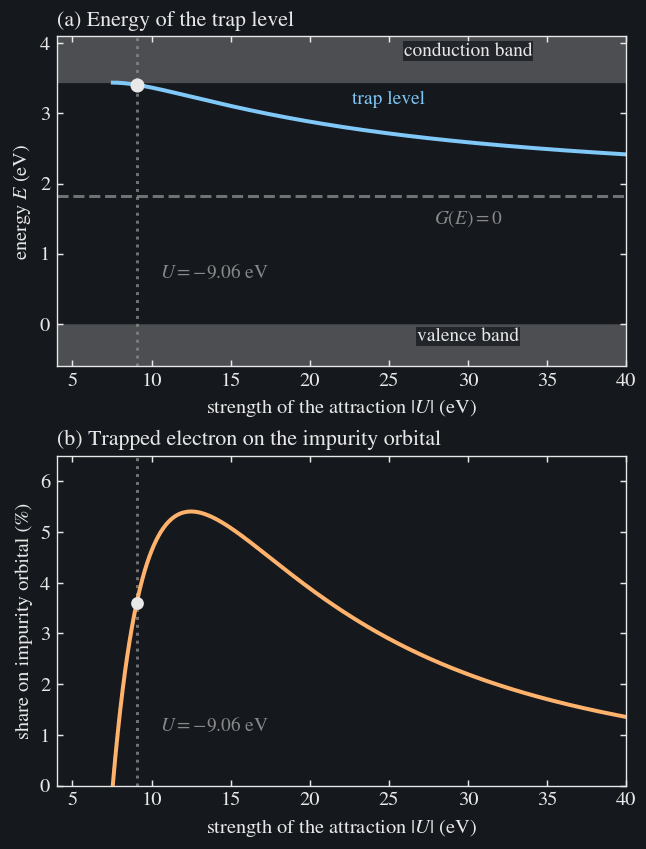

Take one electron at the bottom of the conduction band of a model semiconductor, with a gap close to that of GaN. One site holds an impurity, whose orbital lies lower in energy than the host orbital it replaces by an amount $|U|$. The attraction acts on that orbital and nowhere else. Now turn it up slowly and follow the electron from left to right through both panels.

**Before capture.** To gather around the impurity, the electron must combine conduction states from above the band edge, which costs energy. A weak attraction cannot repay that cost, so there is no trap level at the far left. The blue curve begins only where the attraction can just hold the electron.

**Just captured.** At that threshold the electron's wave still reaches far into the host, and almost none of it sits on the impurity. The orange curve therefore starts from zero.

This share, $p$, also controls the energy. If the attraction grows by a small amount $\delta|U|$, the electron gains that energy only for the fraction of itself on the impurity orbital. Its wave also changes shape, but for a stationary state this does not affect the energy to first order. Hence

$$\frac{dE}{d|U|} = -p .$$

Panel (b) is the downward slope of panel (a). With $p$ near zero, the blue curve must leave the band edge horizontally, as it does. At the white points, an attraction of 9.06 eV has lowered the level only slightly, because most of the electron is elsewhere.

**Drawn inward.** As the attraction grows, the wave contracts, $p$ rises and the level falls faster. Between $|U| = 10$ and 15 eV the blue curve drops by roughly a quarter of an electronvolt. Divided by 5 eV, that is a slope of about 0.05, or a share of 5%, which agrees with the height of the orange curve over the same interval. The orange maximum marks the steepest point of the blue curve, where its bend changes direction.

**Pushed out again.** Beyond the maximum, a stronger attraction leaves less of the electron on the impurity. The reason is a second state, below the valence band and outside the plotted range. It gains most from the attraction and concentrates ever more completely on the impurity orbital. Quantum states of different energy must be orthogonal, and one orbital has only 100% to distribute among them all. Our electron, in the higher state, is left with the surrounding host orbitals. It remains bound near the impurity while increasingly avoiding its centre.

**Where the descent ends.** An electron that avoids the impurity orbital no longer responds to how deep that orbital is, so its energy must settle. The dashed line shows where. The function $G(E)$ adds up the host states, each weighted by its presence on the impurity site and divided by its energy distance from $E$. Valence states, lying below, contribute positively; conduction states, lying above, negatively. A trap level requires $G(E) = 1/U$, with $U$ negative for attraction. As $|U|$ grows without limit, $1/U$ goes to zero, and the level approaches the energy at which the two bands' contributions cancel.

The orange curve even tells us how far the electron still has to fall. For very strong attraction, $p$ decreases as $1/|U|^2$. Adding up all the remaining small drops then gives

$$\int_{|U|}^{\infty} p\,d|U'| \approx |U|\,p .$$

At the right edge, $p$ is about 1.4%, so the estimate is $40\ \text{eV} \times 0.014 \approx 0.56$ eV. Compare this with the distance between the end of the blue curve and the dashed line. The actual distance is slightly larger, because at 40 eV the share is still falling a little more slowly than the inverse square.

The electron's energy thus flattens at both ends for the same immediate reason, a vanishing share on the impurity. At the start its wave is spread too widely; at the end another state has claimed the orbital.

The run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs.
